# How far does linearising the Boltzmann factor move the crossover of the modified Debye–Hückel equation?

## Question

In the modified Debye–Hückel treatment of the restricted primitive model, every ion gets the effective charge $q\,e^{\kappa a}/(1+\kappa a)$, and the decay parameter $\kappa$ of the potential obeys

$$\kappa^2=\kappa_D^2\,\frac{e^{\kappa a}}{1+\kappa a},$$

where $\kappa_D$ is the Debye parameter and $a$ the ion diameter. The two positive roots merge at $\kappa a=1+\sqrt3$, $\kappa_D a=1.346$, and become a complex conjugate pair beyond. I model an aqueous 1:1 salt with $a$ = 4.6 Å at $T$ = 298 K and an assumed relative permittivity of 78, which puts this crossover at 0.79 mol/L.

What bothers me is that the derivation linearises the Boltzmann factor, although in my model the Coulomb energy of two like ions in contact is $1.56\,k_BT$. Where is the linearisation actually used? If I drop it and keep everything else, what is the first correction to the equation, and how far does the crossover move?

## Answer

The linearisation enters at one step, the calculation of the effective charge from the bare charge. Write $\Gamma$ for your contact energy in units of $k_BT$. The first correction is of order $\Gamma^2$, it lowers the effective charge at given $\kappa a$, and it raises the crossover concentration by the fraction $0.0483\,\Gamma^2$. For your model that is 11.8 %, from 0.787 to 0.880 mol/L. The term of order $\Gamma^4$ brings the value back to 0.868 mol/L. The derivation follows, in SI units.

### 1. The premises, with the linearisation kept separate

**Premise 1 (the model).** The ions are hard spheres of diameter $a$ with charges $q_i=\pm q$ at their centres, $q$ being the elementary charge. Each species has number density $n=N_Ac$, where $c$ is the salt concentration. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the same inside and outside the ions and does not depend on $c$.

**Premise 2 (the closure).** Let $\psi_i(r)$ be the mean electrostatic potential around an ion $i$. For $r>a$ the potential of mean force on an ion $j$ is $w_{ij}=Zq_j\psi_i(r)$, and the density of such ions is $n\,e^{-w_{ij}/k_BT}$. For $r<a$ that density is zero. The positive number $Z$ is the ratio of effective to bare charge.

**Premise 3 (self-consistency).** The charge with which an ion responds to a potential is also the charge with which it acts at a distance:

$$\psi_i(r)\to\frac{Zq_i\,e^{-\kappa r}}{4\pi\varepsilon r}\qquad(r\to\infty).\tag{1}$$

**Premise 4 (linearisation).** The factor $e^{-w_{ij}/k_BT}$ is replaced by $1-w_{ij}/k_BT$ for all $r>a$.

I keep premises 1 to 3 throughout and drop premise 4. Each positive root $\kappa$ is treated as a separate solution with its own real $Z$, and "crossover" means the concentration at which the two positive roots merge.

Define the Bjerrum length, the Debye parameter and the coupling by

$$\ell_B=\frac{q^2}{4\pi\varepsilon k_BT},\qquad \kappa_D^2=\frac{2nq^2}{\varepsilon k_BT}=8\pi\ell_Bn,\qquad \Gamma=\frac{\ell_B}{a},$$

and use the scaled quantities $s=r/a$, $x=\kappa a$ and $x_D=\kappa_Da$. At fixed $a$, $T$ and $\varepsilon$, the concentration is proportional to $x_D^2$:

$$c=\frac{x_D^2}{8\pi\ell_Ba^2N_A}.\tag{2}$$

By charge symmetry it is enough to put a cation at the origin. With $y=Zq\psi_+/k_BT$, the charge density outside the core is $qn(e^{-y}-e^{y})=-2qn\sinh y$, and Poisson's equation becomes

$$\nabla^2y=Z\kappa_D^2\sinh y .$$

Far from the ion $y\to0$, so $\sinh y/y\to1$, and the decay parameter in (1) satisfies $\kappa^2=Z\kappa_D^2$, or

$$x_D^2=\frac{x^2}{Z}.\tag{3}$$

Premise 4 has not been used in (3). The relation between the decay parameter and the effective charge therefore survives when the linearisation is dropped, and what remains is to find $Z$.

The sphere $r<a$ contains the bare charge $q$ and no other, so Gauss's law fixes the slope of $y$ at contact. With primes on functions of $s$ denoting $d/ds$,

$$y''+\frac{2}{s}\,y'=x^2\sinh y,\qquad y'(1)=-\Gamma Z,\qquad y(\infty)=0.\tag{4}$$

For given $x$ and a trial value of $Z$, the solution of (4) has a tail $y\to A\,e^{-xs}/s$ with some amplitude $A$. Premise 3 then demands

$$A=\Gamma Z^2.\tag{5}$$

One factor $Z$ in (5) comes from the definition of $y$ and the other from (1).

### 2. Where premise 4 enters

Premise 4 replaces $\sinh y$ by $y$ in (4). The solution is then

$$y=b\,f(s),\qquad f(s)=\frac{e^{-x(s-1)}}{s},\qquad b=\frac{\Gamma Z}{1+x},\tag{6}$$

where the value of $b$ follows from $f'(1)=-(1+x)$. The tail amplitude is $A=b\,e^x$, and (5) gives $Z=Z_0$ with

$$Z_0=\frac{e^x}{1+x}.$$

Inserting this in (3) gives your equation, solved for the concentration:

$$x_D^2=F(x),\qquad F(x)=x^2(1+x)\,e^{-x}.\tag{7}$$

The function $F$ vanishes at $x=0$ and as $x\to\infty$, and its logarithmic derivative is

$$\frac{1}{F}\frac{dF}{dx}=\frac{2+2x-x^2}{x(1+x)}.\tag{8}$$

It thus has a single maximum on the positive axis, at $x_*=1+\sqrt3$, of height $F_*=1.813$. A star marks values at $x_*$ from here on. For $x_D^2<F_*$ there are two positive roots, and they merge at $x_D=\sqrt{F_*}=1.346$. Near the maximum,

$$F\simeq F_*\left[1-\tfrac12\Lambda(x-x_*)^2\right],\qquad \Lambda=\frac{2}{x_*^2}+\frac{1}{(1+x_*)^2}=9-5\sqrt3 .\tag{9}$$

Just above the maximum the roots are therefore $x\simeq x_*\pm i\sqrt{2(x_D^2/F_*-1)/\Lambda}$, the complex conjugate pair.

Replacing $\sinh y$ by $y$ requires $y\ll1$. The linear solution is largest at contact, where its self-consistent value is

$$b_0(x)=\frac{\Gamma Z_0}{1+x}=\frac{\Gamma\,e^x}{(1+x)^2}.\tag{10}$$

This function has its minimum at $x=1$, where it equals $e\Gamma/4$. Your model has $\ell_B$ = 7.19 Å and $\Gamma=1.56$, so the minimum is 1.06 and the value at the crossover is $b_{0*}=1.72$. The contact value exceeds 1 for every positive root. Screening does not make it small, because the growth of the effective charge offsets the screening factor $1/(1+x)$ in (6).

### 3. The effective charge without premise 4

The decay equation needs the tail amplitude $A$, and Green's identity delivers it as an integral. Put $u=sy$. Then (4) reads

$$u''-x^2u=x^2s\,(\sinh y-y),\qquad u'(1)-u(1)=-\Gamma Z .$$

Introduce the solution of the homogeneous equation $\varphi''=x^2\varphi$ that has $\varphi(1)=\varphi'(1)=1$:

$$\varphi(s)=\frac{(1+x)\,e^{x(s-1)}+(x-1)\,e^{-x(s-1)}}{2x}.\tag{11}$$

The Wronskian $W=\varphi u'-\varphi'u$ then obeys

$$W'=x^2s\,\varphi\,(\sinh y-y).$$

At contact, $W(1)=u'(1)-u(1)=-\Gamma Z$. At large $s$ we have $u\to Ae^{-xs}$, and the growing term of $\varphi$ gives $W(\infty)=-(1+x)e^{-x}A$. Integrating from contact to infinity yields

$$\Gamma Z-(1+x)e^{-x}A=x^2\int_1^\infty s\,\varphi\,(\sinh y-y)\,ds .$$

The integral converges, since $\varphi$ grows as $e^{xs}$ while $\sinh y-y$ decays as $e^{-3xs}/s^3$. Keep $b=\Gamma Z/(1+x)$ as an abbreviation and solve for the amplitude:

$$A=\Gamma Z\,Z_0\,(1-D),\qquad D=\frac{x^2}{(1+x)\,b}\int_1^\infty s\,\varphi\,(\sinh y-y)\,ds .\tag{12}$$

Conditions (5) and (3) now give

$$Z=Z_0\,(1-D),\qquad x_D^2=\frac{F(x)}{1-D}.\tag{13}$$

Equations (12) and (13) follow from premises 1 to 3 with no expansion. Premise 4 amounts to setting $D=0$.

The sign of $D$ can be settled before any approximation. The solution of (4) cannot have a negative minimum at $s>1$, because there $y'=0$ and $y''\ge0$, while the right side would be negative. It cannot have a minimum at contact either, where it is falling. Since it vanishes at infinity, $y\ge0$ everywhere, and hence $\sinh y-y\ge0$. The function $\varphi$ starts at 1 with positive slope and is convex, so it is positive. It follows that $D>0$: the nonlinear cloud screens more strongly than the linear one and leaves a smaller effective charge at the same $x$.

This fixes the direction of the effect at any coupling. Hold $x=x_*$ and vary the trial value of $Z$. The difference $Z-Z_0(1-D)$ is negative as $Z\to0$, where $D\to0$, and positive at $Z=Z_0$. By continuity there is a self-consistent solution in between, and by (13) it belongs to $x_D^2>F_*$. A real decay parameter therefore still exists at a concentration above the crossover of the linear theory.

### 4. The first correction

The quadratic terms of $e^{-y}$ and $e^{y}$ cancel in the charge density of a symmetric salt. Equation (4) is odd in $y$, so $y$ is odd in $b$ and $D$ is even in $b$. The expansion of $D$ thus begins at $b^2$, and there is no correction linear in $\Gamma$.

To get the leading term, put $\sinh y-y\simeq y^3/6$ in (12) and use the linear solution $y=bf$:

$$D=C(x)\,b^2+O(b^4),\qquad C(x)=\frac{x^2}{6(1+x)}\int_1^\infty s\,\varphi\,f^3\,ds .\tag{14}$$

Since $sf^3=e^{-3x(s-1)}/s^2$, the two terms of (11) give two integrals of the form

$$G(p)=\int_1^\infty\frac{e^{-p(s-1)}}{s^2}\,ds=e^pE_2(p),$$

with $p=2x$ and $p=4x$. Here $E_2$ is the exponential integral of order 2. The result is

$$C(x)=\frac{x}{12(1+x)}\Big[(1+x)\,G(2x)+(x-1)\,G(4x)\Big].\tag{15}$$

At this order $b$ may be replaced by $b_0$ from (10). Then $D=\delta+O(\Gamma^4)$, with

$$\delta(x)=C(x)\,b_0^2=\Gamma^2\,\frac{e^{2x}\,C(x)}{(1+x)^4},\tag{16}$$

and the corrected decay equation is

$$\boxed{\;\kappa^2=\kappa_D^2\,\frac{e^{\kappa a}}{1+\kappa a}\,\Big[1-\delta(\kappa a)+O(\Gamma^4)\Big]\;}\tag{17}$$

Solved for the concentration, it reads $x_D^2=F(x)\,[1+\delta(x)+O(\Gamma^4)]$. In the linear theory $\kappa a$ is a function of $\kappa_Da$ alone, whereas in (17) it also depends on $\ell_B/a$.

**Large $x$.** For large $p$, $G(p)\simeq1/p$, so (15) gives $C\to\frac1{12}\left(\frac12+\frac14\right)=\frac1{16}$. This can be checked without perturbation theory. For $x\to\infty$ at fixed $b$, the term $2y'/s$ drops out of (4), which is then solved by the Gouy–Chapman profile

$$y=4\,\operatorname{artanh}\!\big(t\,e^{-x(s-1)}\big),\qquad 0<t<1 .$$

The slope at contact requires $b=4t/(1-t^2)$. The tail has prefactor $4t$ in place of $b$, so $1-D=4t/b=1-t^2$. Eliminating $t$ gives

$$D=t^2=\frac{b^2}{16}-\frac{b^4}{128}+\dots,\tag{18}$$

whose first term agrees with the limit of (15).

**Small $x$.** For small $p$, $G(p)=1+p(\ln p+\gamma)+O(p^2\ln p)$, where $\gamma$ is Euler's constant. Through order $\Gamma^2$, equation (17) becomes

$$\frac{\kappa^2}{\kappa_D^2}=1+\frac{x^2}{2}-\frac{\Gamma^2x^2}{6}\left[\ln\frac1{8x}+1-\gamma\right]+O(x^3\ln x).$$

The linear theory has $\kappa>\kappa_D$ for every positive root, because $e^x>1+x$. The correction carries a logarithm and outweighs the term $x^2/2$ at sufficiently small $x$. At this order the smaller root therefore approaches $\kappa_D$ from below on dilution.

### 5. What happens to the roots and to the crossover

Equation (17) is an expansion in $\Gamma^2$ at fixed $x$, and its roots have to be expanded in the same way. The reason is that $F\delta$ grows as $\Gamma^2e^x/(16x)$ at large $x$, so that at fixed $\Gamma$ the correction eventually exceeds the term it corrects.

**At fixed concentration.** Let $x$ be a root of (7), and let $x+\Delta x$ be the corrected root. To first order, $(dF/dx)\,\Delta x+F\delta=0$. With (8),

$$\frac{\Delta\kappa}{\kappa}=\frac{\Delta x}{x}=-\,\delta(x)\,\frac{1+x}{2+2x-x^2}.\tag{19}$$

The denominator is positive for the smaller root and negative for the larger one. The smaller root, which has the longer decay length, moves down, and the larger root moves up. The two are pushed apart, so a higher concentration is needed to merge them.

**At the crossover.** The denominator of (19) vanishes at $x_*$, so there we follow the maximum of $x_D^2$ instead. Put $\xi=x-x_*$ and combine (9) with (17). Writing $\delta'_*$ for $d\delta/dx$ at $x_*$,

$$\frac{x_D^2}{F_*}\simeq1+\delta_*+\delta'_*\,\xi-\tfrac12\Lambda\xi^2 .\tag{20}$$

The maximum of this parabola lies at

$$\xi=\frac{\delta'_*}{\Lambda},\tag{21}$$

which is of order $\Gamma^2$. The two terms containing $\xi$ therefore change its height at order $\Gamma^4$. Let $c_0$ be the crossover concentration of the linear theory and $c_\times$ the corrected one. By (2),

$$\frac{c_\times}{c_0}=1+\delta_*+O(\Gamma^4).\tag{22}$$

The maximum is still quadratic, so the roots of (20) beyond it again form a complex conjugate pair. The correction moves the crossover and preserves its square-root character.

Evaluating (15) and (16) at $x_*=1+\sqrt3$ gives $C_*=0.0397$ and $\delta_*=0.0483\,\Gamma^2$. Through order $\Gamma^2$ the roots merge at

$$\kappa_Da=1.346\,\big(1+0.0242\,\Gamma^2\big),\qquad \kappa a=1+\sqrt3+0.152\,\Gamma^2 .$$

The coefficients here are pure numbers, independent of the diameter, the temperature and the permittivity.

### 6. The size of the correction in your model

All values in this section belong to the model with the assumed $\varepsilon_r$ = 78, for which $\Gamma=1.56$. The table lists the smaller root of the linear equation (7), the contact value (10) and the correction (16) at that root, and the first-order shift (19).

| $c$ (mol/L) | $\kappa_Da$ | $\kappa a$, linear | $b_0$ | $\delta$ (%) | $\Delta\kappa/\kappa$ (%) |
|---|---|---|---|---|---|
| 0.01 | 0.152 | 0.153 | 1.37 | 0.63 | -0.32 |
| 0.1 | 0.480 | 0.503 | 1.14 | 1.71 | -0.93 |
| 0.3 | 0.831 | 0.959 | 1.06 | 2.53 | -1.65 |
| 0.5 | 1.073 | 1.391 | 1.10 | 3.46 | -2.90 |
| 0.7 | 1.270 | 1.978 | 1.27 | 5.61 | -8.17 |

The magnitude of the shift increases down the table. In the last row it exceeds $\delta$ itself, because $F$ flattens towards its maximum and a given change in the equation then displaces the root further.

At the crossover, $\delta_*$ = 11.8 %, and the merging point moves as follows.

| Quantity at the crossover | Linear theory | Through order $\Gamma^2$ |
|---|---|---|
| $\kappa_Da$ | 1.346 | 1.426 |
| $\kappa a$ | 2.73 | 3.10 |
| $c$ (mol/L) | 0.787 | 0.880 |

For comparison, the cubic term of $\sinh y$ at contact is $b_{0*}^2/6$ = 50 % of the linear term. The relative correction to the effective charge at fixed $x=x_*$ is smaller than this by the factor $6C_*=0.238$. The ratio of the cubic to the linear term falls off as $f^2$ away from contact, and (14) collects the cubic term from the whole cloud.

### 7. The next term

Since $b_{0*}>1$, the size of the following term has to be calculated, and (12) supplies it. Write $y=bf+b^3g+\dots$ in (4). The terms of order $b^3$ give

$$g''+\frac{2}{s}\,g'-x^2g=\frac{x^2f^3}{6},\qquad g'(1)=0 .$$

By variation of constants, a particular solution for $sg$ is

$$\frac x6\int_s^\infty\sinh\!\big(x(\sigma-s)\big)\,\sigma f(\sigma)^3\,d\sigma ,$$

which again reduces to the function $G$. Adding the multiple of $f$ that makes the slope vanish at contact gives

$$g=-C\,f+\frac{x}{12}\,s\,f^3\,\big[G(2xs)-G(4xs)\big].$$

The coefficient of $b^5$ in $\sinh y-y$ is $f^2g/2+f^5/120$, so $D=Cb^2+C_2b^4+\dots$ with

$$C_2(x)=\frac{x^2}{1+x}\int_1^\infty s\,\varphi\left(\frac{f^2g}{2}+\frac{f^5}{120}\right)ds .$$

At large $x$ this tends to $-1/128$, as (18) requires. At $x_*$, numerical integration gives $C_{2*}=-0.00283$.

Self-consistency also contributes at this order, because $b=b_0(1-D)$ by (13). Hence $D=\delta-2\delta^2+C_2b_0^4+O(\Gamma^6)$, and

$$\frac1{1-D}=1+\delta-\delta^2+C_2b_0^4+O(\Gamma^6).$$

The displacement (21) of the maximum adds $\delta_*'^{\,2}/(2\Lambda)$ to the height of (20). Collecting the terms,

$$\frac{c_\times}{c_0}=1+\delta_*+\left[-\delta_*^2+C_{2*}b_{0*}^4+\frac{\delta_*'^{\,2}}{2\Lambda}\right]+O(\Gamma^6).$$

In your model the three terms in the bracket are -1.39 %, -2.50 % and 2.34 %. Their sum, -1.55 %, is opposite in sign to the first correction and less than a fifth of it in magnitude.

Under premises 1 to 3, the crossover of your model thus lies at 0.787 mol/L in the linear theory, at 0.880 mol/L with the first correction, and at 0.868 mol/L through order $\Gamma^4$.

Collecting the terms of the expansion gives $c_\times/c_0$ as a function of $\Gamma$ alone, and the figure shows it through orders $\Gamma^2$ and $\Gamma^4$, with the linear theory as the horizontal line. The two curves rise together at weak coupling and separate as the negative term of order $\Gamma^4$ grows. At the coupling of your model, $\Gamma=1.56$, they lie 11.8 % and 10.3 % above the linear result.

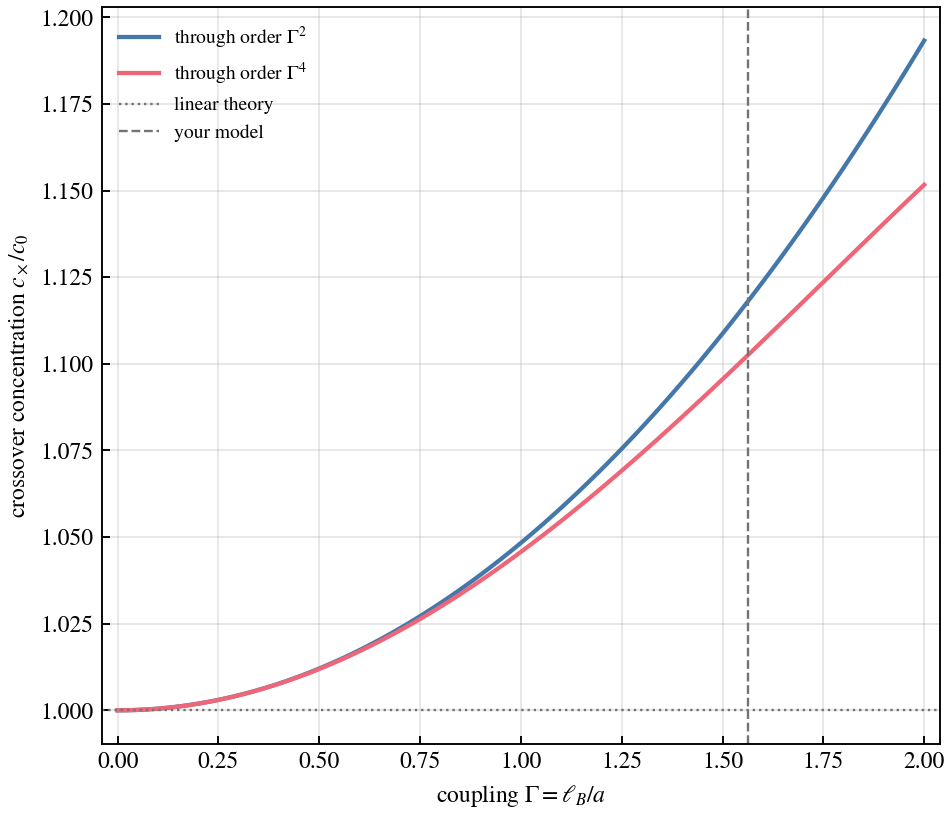

